Current gain and gate resistance when the transconductance varies along the finger

Student: A resistive gate loses signal voltage along the finger, so the far end of the transistor is driven less than the near end. The result says that h21 and fT are nevertheless the same at any gate resistance. Where does the lost signal go?

Lecturer: It disappears from the gate current and from the drain current in the same proportion. Let me fix the model first. Signals vary as exp(jωt), with ω = 2πf. Source and drain are equipotential and at ac ground. The gate is contacted at one end, and u runs from 0 at that end to 1 at the open far end. R is the total end-to-end resistance of the gate, and C is its total capacitance, Cgs + Cgd. Both are spread evenly along u, the gate has no inductance, and each slice of the channel responds without delay to its own gate voltage v(u).

Student: Then the gate is an RC line.

Lecturer: Yes. With i(u) the current flowing along the gate,

dv/du = −R i,   di/du = −jωC v,   i(1) = 0,   v(0) = V.

Together these give d²v/du² = x² v with x² = jωRC, and the solution is

v(u) = V cosh[x(1 − u)] / cosh x.

Integrating the second line equation from 0 to 1 gives the terminal gate current:

Ig = jωC ∫ v du = jωC V tanh(x)/x.

All integrals over u run from 0 to 1.

Student: And the drain current?

Lecturer: Count it positive into the drain. A slice du contributes g(u) v du through its transconductance. It also sends jωCgd v du from gate to drain, and that current leaves through the drain terminal, so it is subtracted:

Id = ∫ [g(u) − jωCgd] v du.

If g(u) has the same value gm everywhere, the bracket comes out of the integral:

Id = (gm − jωCgd) V tanh(x)/x.

The factor tanh(x)/x cancels in the ratio:

h21 = Id/Ig = gm/(jωC) − κ,   κ = Cgd/C.

R has gone, whatever its value.

Student: If R costs no current gain, does it cost anything?

Lecturer: It costs input power. The input impedance with the drain shorted is V/Ig = x coth(x)/(jωC). Since x coth x = 1 + x²/3 + ..., this is 1/(jωC) + R/3 to first order in R. Now put a small load resistance r at the drain. To leading order in r, the output power is |Id|² r and the input power is |Ig|² R/3, with rms currents. The current ratio is fixed while the input power grows with R, so the power gain falls.

Student: I object to one step. You took g(u) out of the integral because you declared it constant. That looks like the whole result.

Lecturer: It is the assumption to examine. For a general profile, define a mean weighted by the gate voltage:

⟨g⟩ = ∫ g v du / ∫ v du.

Then h21 = ⟨g⟩/(jωC) − κ. The weights v depend on R. A constant g gives the same mean with any weights, but a varying g does not.

Student: So every slice must be identical to every other slice?

Lecturer: That asks for more than the cancellation needs. Let the local capacitance c(u) vary as well. The gate current is then jω ∫ c v du. If the transconductance and the gate-drain capacitance of each slice both stay in fixed proportion to c(u), the drain current is a fixed multiple of the same integral, and R cancels again. A constant local current gain is sufficient. To break this condition, I keep the capacitances uniform and let the transconductance alone vary.

Student: Take the simplest variation, then: a straight line.

Lecturer: Write

g(u) = gm [1 + δ(u − 1/2)],   |δ| < 2.

Here gm is the plain average over the finger, and δ is the difference between far end and near end, divided by that average. Positive δ means that the far end is the stronger one. The comparison is made at fixed gm, so the low-frequency transconductance does not change with δ.

Student: You now need the weighted mean of u.

Lecturer: Two integrals supply it:

∫ cosh[x(1 − u)] du = sinh(x)/x,
∫ u cosh[x(1 − u)] du = (cosh x − 1)/x².

Their ratio is

⟨u⟩ = (cosh x − 1)/(x sinh x) = tanh(x/2)/x.

The current gain of the graded finger is therefore

h21 = (gm/(jωC)) F − κ,   F = 1 + δ[tanh(x/2)/x − 1/2].

No expansion has been made so far. Setting δ = 0 returns the uniform finger.

Student: Now expand. I want to see how R enters first.

Lecturer: For small x,

tanh(x/2)/x = 1/2 − x²/24 + x⁴/240 − ...

With x² = jωRC this gives

F = 1 − jδωRC/24 − δ(ωRC)²/240 + ...

Multiply the first-order term by gm/(jωC). The frequency and the capacitance both cancel:

h21 = gm/(jωC) − κ − δ gmR/24 + ...

The first correction to the current gain is the real number −δ gmR/24.

Student: A frequency-independent correction from an RC line is suspicious. Can you get the 1/24 without hyperbolic functions?

Lecturer: To zeroth order in R, the current along the gate is the one that charges the part of the finger still ahead of it: i = jωC V(1 − u). Integrating the voltage drop gives, to first order in R,

v = V[1 − jωRC(u − u²/2)].

The constant part of v does not weight one end more than the other. The second part shifts the mean of u by −jωRC times

∫ (u − 1/2)(u − u²/2) du = 1/24.

The normalising integral ∫ v du brings no further first-order term, because u − 1/2 averages to zero. The voltage lag grows in proportion to ω, while the intrinsic current gain falls as 1/ω. Their product is constant.

Student: Then fT is safe to first order. The main part of h21 is −j gm/(ωC), which is imaginary, and your correction is real. Adding a small perpendicular piece changes the length of the arrow at second order.

Lecturer: That would hold if κ were zero. The feedforward term −κ is already real, and the correction adds to it directly. Let ω0 = gm/C, so that ω0RC = gmR. Keeping F through second order in R,

|h21|² = (ω0/ω)² [1 − δ(ωRC)²/240]² + [κ + δ gmR/24]².

To first order in δ this becomes

|h21|² = (ω0/ω)² + κ² + δ gmR(10κ − gmR)/120.

The cross term between κ and the correction is linear in R. The competing term, quadratic in R, comes from the second-order term of F.

Student: And fT follows from |h21| = 1?

Lecturer: That is the definition I use. The uniform finger has

fT0 = ω0 / [2π√(1 − κ²)],   κ < 1.

For the graded finger, the condition reads

(ω0/ω)² = 1 − κ² − δ gmR(10κ − gmR)/120.

The fractional shift is then

ΔfT/fT0 = δ gmR(10κ − gmR) / [240(1 − κ²)],

to first order in δ and second order in R. Its leading term in R is δκ gmR/[24(1 − κ²)].

Student: Suppose I do not measure at unit gain. I take f|h21| at low frequency and call that fT.

Lecturer: Then the gradient does not enter. As ω goes to zero, x goes to zero and F goes to 1, so f|h21| tends to gm/(2πC) for every R and every δ. The shift belongs to the unit-gain definition.

Student: Put in a real finger. Silicided gate, length 130 nm, width 5 µm.

Lecturer: The geometry is given, but the electrical values must be assumed, so the answer belongs to a model finger. I assume:

gate sheet resistance: 8 Ω per square
gate capacitance: 1.5 fF per µm of width
mean transconductance: 0.8 mA/V per µm of width
gate-drain share of the capacitance: κ = 0.25
end-to-end transconductance difference: δ = 0.2

The gate is W/L squares long, which gives

R = 308 Ω,
C = 7.50 fF,
gm = 4 mA/V.

The product that controls the correction is gmR = 1.23. The uniform finger has fT0 = 87.7 GHz.

Student: gmR is larger than one. That does not look like a small parameter.

Lecturer: The coefficients 1/24 and 1/240 multiply it, and so does δ. The first correction to h21 is −δ gmR/24 = −0.0103. Compare that with |h21| = 1 at fT0. For the frequency, the formula gives

ΔfT/fT0 = 0.139 %.

As a check on the truncation, solve |h21| = 1 with the full tanh expression for F. The result is

ΔfT/fT0 = 0.142 %,

or 125 MHz. The two values differ by 2.5 % of the shift itself.

Student: The correction to h21 is larger than the shift in fT. Why?

Lecturer: Most of the correction is perpendicular to the dominant part of h21. It reaches the magnitude through its product with κ, and the quadratic term then takes some of that away. With these parameters 10κ is larger than gmR, so the linear term wins and fT rises.

Student: It rises because of gate resistance? That sounds backwards.

Lecturer: At fixed δ, the resistance makes the stronger far end lag. The lagging drain current has a component in the same direction as the feedforward current, so the total becomes longer. Reverse the gradient and the sign reverses too. With δ = −0.2, the full expression gives ΔfT/fT0 = −0.131 %.

Student: Then make the finger wider until the quadratic term wins.

Lecturer: Keep the values per micrometre and per square. R and gm are both proportional to W, so gmR grows as W². The truncated shift changes sign where gmR = 10κ, which is at a width of 7.13 µm here. Take a finger 10 µm wide, with δ = 0.2 again. Its gmR is 4.92. The truncated formula gives −1.06 %, and the full expression gives −0.758 %. Both are negative. The formula overstates the fall because gmR is now large enough for the omitted powers to count, so the full expression is the one to use at this width.

The truncated formula follows the full expression closely for narrow fingers, but falls well below it for wide ones. The plot shows both shifts against W, with L = 130 nm, δ = 0.2, κ = 0.25, a sheet resistance of 8 Ω per square and a mean transconductance of 0.8 mA/V per µm held fixed. Each curve rises to a shallow maximum before the quadratic term pulls it through zero.

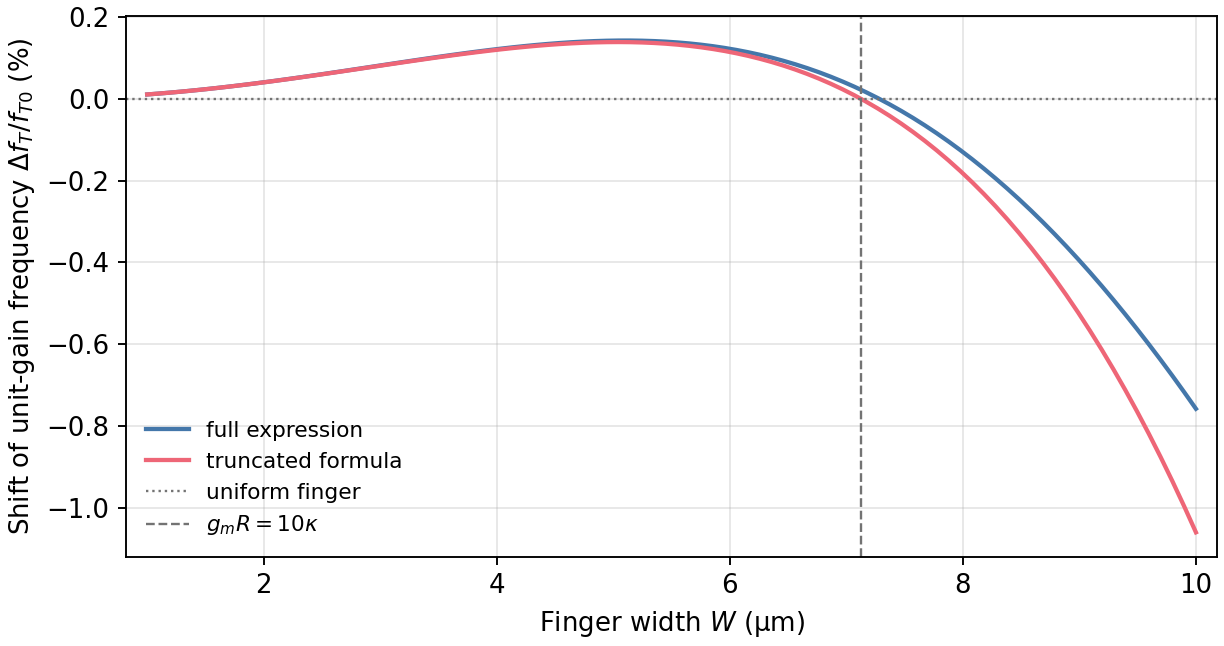

Student: Does the fall continue without bound as R increases?

Lecturer: No. Hold ω fixed and let R grow. The real part of x grows, tanh(x/2) tends to 1, and ⟨u⟩ = tanh(x/2)/x tends to zero. The signal is then confined to the contacted end, where the transconductance is gm(1 − δ/2). The current gain tends to

h21 = gm(1 − δ/2)/(jωC) − κ.

Its unit-gain frequency is (1 − δ/2) fT0. For the assumed δ, that limit lies 10 % below fT0. The uniform finger has no such drop, because its near end has the same current gain as the whole.

Student: Could the layout remove the correction without making the transistor uniform?

Lecturer: For a linear gradient, yes. Connect both ends of the gate to the same signal V. The line equation is unchanged, but the solution is now symmetric about the middle:

v(u) = V cosh[x(u − 1/2)] / cosh(x/2).

The deviation u − 1/2 is antisymmetric about the same point, so

∫ (u − 1/2) v du = 0.

The weighted mean ⟨g⟩ equals gm at every R, and the current gain is immune again. The total gate current entering through both contacts is still jωC ∫ v du, so the rest of the derivation carries over.

Student: So my objection survives, but in a narrower form. Immunity does not require the gate voltage to be uniform. It requires the weighting by that voltage to leave the mean transconductance unchanged.

Lecturer: With uniform capacitances, that is the condition. A constant transconductance meets it for any voltage profile. A linear gradient meets it when the gate is driven from both ends. When the gate is driven from one end, the gradient adds −δ gmR/24 to h21 at first order in R. In the 5 µm model finger, the full effect of the gradient moves the unit-gain frequency by 0.142 %.